ORDER CROSSOVER FOR HYDROGEN PAIRING ON SURFACE DIMERS
Margin comments

[1] "H₂ leaves from doubly occupied dimers."

The surface consists of N dimers with two equivalent sites each, and a site holds at most one H atom. Let θ₀, θ₁ and θ₂ be the fractions of dimers that carry no, one and two H atoms. Then

θ₀ + θ₁ + θ₂ = 1.

The coverage θ is the number of H atoms per site. A dimer has two sites and carries θ₁ + 2θ₂ atoms on average, so

θ = θ₂ + θ₁/2.

The derivation rests on five premises.

(a) One desorption event removes both H atoms of one doubly occupied dimer. Its rate constant k depends on temperature alone.
(b) Desorbed H₂ does not return, and no other process adds or removes hydrogen.
(c) Exchange of H atoms between dimers is so fast that their distribution is at each moment the equilibrium one for the current θ and T.
(d) Different dimers do not interact. Two H atoms on one dimer have an energy lower by ε > 0 than two H atoms on two separate dimers.
(e) The vibrational partition functions q₀, q₁ and q₂ of the three kinds of dimer obey q₀q₂ = q₁², so that pairing changes the energy but not the vibrational factor.

The abbreviation K = exp(ε/k_BT) is used throughout, with k_B the Boltzmann constant. Since ε > 0, K > 1.

[2] "The rate is kθ₂", with no factor 2.

In a time dt, N k θ₂ dt events take place, and each removes two atoms. The surface has 2N sites and holds 2Nθ atoms. Hence 2N dθ = −2N k θ₂ dt, or

−dθ/dt = kθ₂.

The two factors of 2 cancel because the coverage is counted per site. The same expression is the number of H₂ molecules released per dimer and unit time.

[3] "θ₂θ₀/θ₁² = exp(ε/k_BT)/4": where the factor 1/4 comes from.

Fix the number M = 2Nθ of H atoms, with 0 < θ < 1. If N₂ dimers are doubly occupied, then N₁ = M − 2N₂ and N₀ = N − M + N₂. The statistical weight of all arrangements with this N₂ is, up to a factor that depends on M, N and T alone,

W(N₂) = [N!/(N₀! N₁! N₂!)] · 2^N₁ · K^N₂.

The multinomial factor chooses which dimers are of which kind. The factor 2^N₁ counts the two positions of the atom on each singly occupied dimer. The last factor is the Boltzmann weight of the pairs.

Compare N₂ − 1 with N₂. The step turns two singly occupied dimers into one doubly occupied and one empty dimer. Let N₁′ = N₁ + 2 be the number of singly occupied dimers before the step. The ratio of the weights gives

W(N₂) N₀N₂ = (K/4) W(N₂ − 1) N₁′(N₁′ − 1).

The factor 1/4 is (1/2)²: two dimers lose their choice of position. Now sum over all N₂. On the left, the term with the lowest possible N₂ vanishes, because N₀ or N₂ is zero there. On the right, the term with the highest possible number of pairs vanishes, because N₁ is 0 or 1 there. Both sums therefore run over the whole distribution, and division by ΣW gives

⟨N₀N₂⟩ = (K/4) ⟨N₁(N₁ − 1)⟩.

This holds for any N.

[4] From averages of products to products of averages.

The mass-action form needs ⟨N₀N₂⟩ = ⟨N₀⟩⟨N₂⟩ to leading order in N. Near the maximum of W, one step in N₂ changes the logarithm of the ratio W(N₂)/W(N₂ − 1) by

−(1/N)(1/θ₀ + 4/θ₁ + 1/θ₂)

to leading order. For large N the distribution is thus Gaussian about its maximum, with a variance of N₂ equal to N/(1/θ₀ + 4/θ₁ + 1/θ₂). The Cauchy–Schwarz inequality gives

(1/θ₀ + 4/θ₁ + 1/θ₂)(θ₀ + θ₁ + θ₂) ≥ (1 + 2 + 1)² = 16,

so the standard deviation of N₂/N is at most 1/(4√N) to leading order. N₀ and N₁ are linear in N₂, and their fractions fluctuate by the same order. As N → ∞ the averages factorise, and

θ₀θ₂/θ₁² = K/4.

A check at ε = 0: independent filling of sites gives θ₂ = θ², θ₁ = 2θ(1 − θ) and θ₀ = (1 − θ)². The quotient is then 1/4, as required for K = 1.

[5] "Eliminate θ₀ and θ₁."

The two sums in [1] give

θ₁ = 2(θ − θ₂),  θ₀ = 1 − 2θ + θ₂.

Inserted into the equilibrium condition, they leave one equation for θ₂:

θ₂(1 − 2θ + θ₂) = K(θ − θ₂)².

The factor 1/4 has cancelled against the square of θ₁ = 2(θ − θ₂). This is why the second-order law in [8] carries K and not K/4. Ordered by powers of θ₂, the equation reads

(K − 1)θ₂² − [1 + 2(K − 1)θ]θ₂ + Kθ² = 0.

[6] "Take the physical root."

At θ₂ = 0 the left side of the quadratic is Kθ² > 0. At θ₂ = θ it is −θ(1 − θ) < 0. Since K − 1 > 0, the parabola opens upwards, so one root lies between 0 and θ and the other lies above θ. The second would make θ₁ negative. The lower root is the physical one, and it also has θ₀ > 0, because θ₂θ₀ = K(θ − θ₂)² > 0.

The discriminant simplifies:

[1 + 2(K − 1)θ]² − 4(K − 1)Kθ² = 1 + 4(K − 1)θ(1 − θ).

Define

s = √[1 + 4(K − 1)θ(1 − θ)].

The lower root is

θ₂ = θ − (s − 1)/[2(K − 1)].

Multiplying numerator and denominator of the root by the conjugate sum gives an equivalent form without a difference of nearly equal terms at small θ:

θ₂ = 2Kθ²/[1 + 2(K − 1)θ + s].

The rate at any coverage is k times this expression.

[7] "First order when θ exp(ε/k_BT) is large."

The equation in [5] gives (θ − θ₂)² = θ₂θ₀/K. From θ₂ ≤ θ it follows that θ₀ = 1 − 2θ + θ₂ ≤ 1 − θ. Therefore

0 ≤ 1 − θ₂/θ ≤ √[(1 − θ)/(Kθ)].

When Kθ → ∞ the right side tends to zero, and

−dθ/dt → kθ.

Nearly all H atoms then sit in pairs, and the number of pairs is proportional to the number of atoms. The bound contains the square root of Kθ: to guarantee a relative deviation below δ by this bound, it suffices that Kθ exceeds 1/δ².

[8] "Second order when θ exp(ε/k_BT) is small."

Since K > 1, a small Kθ implies a small θ. In the conjugate form of [6], s ≥ 1 makes the denominator at least 2, so θ₂ ≤ Kθ². In the other direction, √(1 + y) ≤ 1 + y/2 for y ≥ 0 gives s ≤ 1 + 2(K − 1)θ, and the denominator is at most 2 + 4(K − 1)θ. Together,

1/[1 + 2(K − 1)θ] ≤ θ₂/(Kθ²) ≤ 1.

When Kθ → 0 both bounds meet, and

−dθ/dt → kKθ² = kθ² exp(ε/k_BT).

Nearly all atoms are then single, and a pair requires two of them to meet on one dimer. The second-order rate constant is kK, larger than k by the Boltzmann factor of pairing.

[9] "The order changes from 2 to 1": the order at a given coverage.

Define the local order at fixed temperature as n = d ln(rate)/d ln θ = (θ/θ₂) dθ₂/dθ. From the definition of s,

ds/dθ = 2(K − 1)(1 − 2θ)/s,

and the first form of the root in [6] gives

dθ₂/dθ = 1 − (1 − 2θ)/s = (s − 1 + 2θ)/s.

The same form, multiplied by s + 1, gives

(s + 1)θ₂ = (s + 1)θ − (s² − 1)/[2(K − 1)] = (s + 1)θ − 2θ(1 − θ) = θ(s − 1 + 2θ).

Division of the two results leaves

n = 1 + 1/s.

The local order thus lies between 1 and 2. Since θ(1 − θ) is largest at θ = 1/2, where s = √K, the lowest order that the surface reaches is

n_min = 1 + exp(−ε/2k_BT).

The order 3/2 marks the middle of the crossover. It requires s = 2, or 4(K − 1)θ(1 − θ) = 3. If the largest value √K of s exceeds 2, the lower solution is

θ_c = ½{1 − √[1 − 3/(K − 1)]},

which tends to (3/4)/K for K → ∞. The crossover coverage then scales as exp(−ε/k_BT).

[10] A rate close to kθ need not have a slope of order 1.

At θ → 1 the bound in [7] gives θ₂ → θ, yet s → 1 and n → 2. The two statements agree. Near saturation the missing atoms leave singly occupied dimers behind, and θ₂ = 2θ − 1 + θ₀, where θ₀ is of second order in 1 − θ. Each missing atom spoils one pair, so θ₂ falls twice as fast as θ, although the two values nearly coincide. A local order close to 1 therefore requires (K − 1)θ(1 − θ) to be large, a stronger condition than large Kθ.

[11] "The activation energy of desorption": it depends on coverage too.

Let k = A exp(−E_d/k_BT), with A, E_d and ε independent of temperature. At fixed θ define the apparent activation energy as E_app = −d ln(rate)/d(1/k_BT). Because ln K = ε/k_BT,

E_app = E_d − ε · (∂ ln θ₂/∂ ln K) at fixed θ.

Differentiate the quadratic in [5] with respect to K. Its explicit K-derivative is (θ − θ₂)². Its θ₂-derivative is 2(K − 1)θ₂ − 1 − 2(K − 1)θ, which equals −s at the lower root. Hence ∂θ₂/∂K = (θ − θ₂)²/s. Multiplication by K and use of K(θ − θ₂)² = θ₂θ₀ give ∂ ln θ₂/∂ ln K = θ₀/s, so

E_app = E_d − ε θ₀/s.

For Kθ → 0, θ₀ and s tend to 1 and E_app → E_d − ε: heating speeds up the desorption of pairs but also breaks pairs up. For Kθ → ∞, θ₀ ≤ 1 − θ and s ≥ √[4(K − 1)θ(1 − θ)] make θ₀/s vanish, and E_app → E_d.

[12] "Integrate the rate": bounds on the isothermal time.

The time in which the coverage falls from θ_i to θ_f at constant temperature is

t = (1/k) ∫ dθ/θ₂, taken from θ_f to θ_i.

Write t₁ = ln(θ_i/θ_f)/k for the time of the first-order law and t₂ = (1/θ_f − 1/θ_i)/(kK) for that of the second-order law. The inequalities θ₂ ≤ θ and θ₂ ≤ Kθ² show that t is no shorter than either. The lower bound on θ₂ in [8] gives 1/θ₂ ≤ 1/(Kθ²) + 2(K − 1)/(Kθ), and so

max(t₁, t₂) ≤ t ≤ t₂ + 2(1 − 1/K)t₁.

[13] Numerical illustration: a model of monohydride Ge(100)-2×1.

Take a model surface with the dimer pattern of monohydride Ge(100)-2×1 at 570 K. The pairing energy is assumed to be ε = 0.20 eV and the rate constant is assumed to be k = 0.01 s⁻¹. The numbers below are results of this model.

With k_BT = 0.04912 eV, the pairing factor is K = 58.7. Four coverages give:

θ = 0.001: Kθ = 0.0587, θ₂/θ = 0.0527, θ₂/(Kθ²) = 0.899, n = 1.90, rate = 5.27 × 10⁻⁷ s⁻¹

θ = 0.01: Kθ = 0.587, θ₂/θ = 0.296, θ₂/(Kθ²) = 0.504, n = 1.55, rate = 2.96 × 10⁻⁵ s⁻¹

θ = 0.1: Kθ = 5.87, θ₂/θ = 0.682, θ₂/(Kθ²) = 0.116, n = 1.21, rate = 6.82 × 10⁻⁴ s⁻¹

θ = 0.5: Kθ = 29.3, θ₂/θ = 0.885, θ₂/(Kθ²) = 0.0302, n = 1.13, rate = 0.00442 s⁻¹

The third quantity in each line compares the rate with the first-order law, the fourth with the second-order law. The order passes 3/2 at θ_c = 0.0132. The apparent activation energy lies below E_d by 0.180 eV at θ = 0.001 and by 0.0115 eV at θ = 0.5.

For a fall of the coverage from 0.5 to 0.01, the integral in [12] gives t = 700 s. The first-order law alone would give t₁ = 391 s and the second-order law alone t₂ = 167 s. The full time exceeds both, because θ₂ is smaller than both θ and Kθ² throughout this range.

The full rate kθ₂ is compared with the first-order law kθ and the second-order law kKθ² as a function of coverage, with T = 570 K, ε = 0.20 eV and k = 0.01 s⁻¹ held fixed. At low coverage the full rate lies close to the second-order law, and towards saturation it approaches the first-order law. The vertical line marks θ_c, where the local order is 3/2.

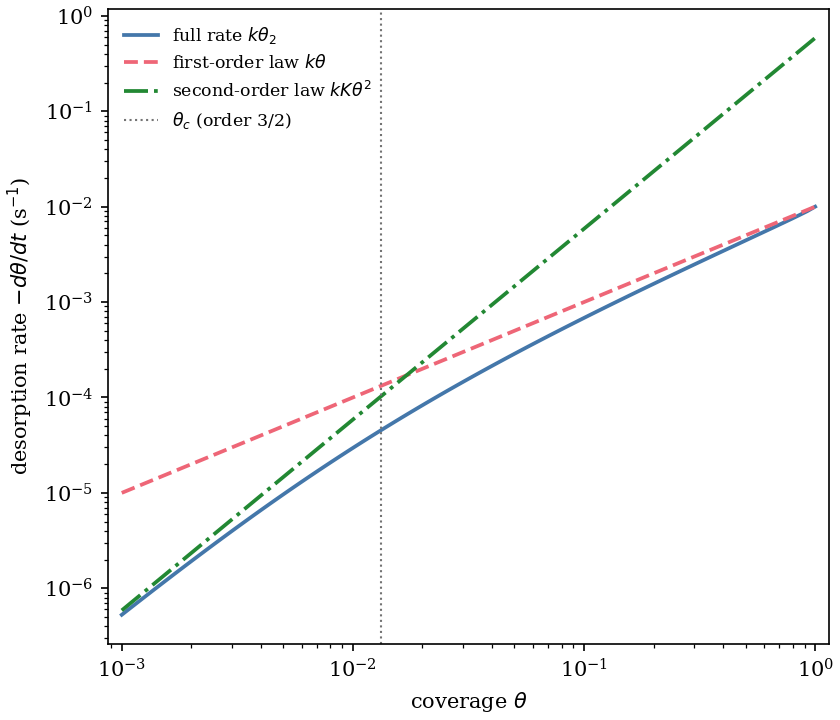

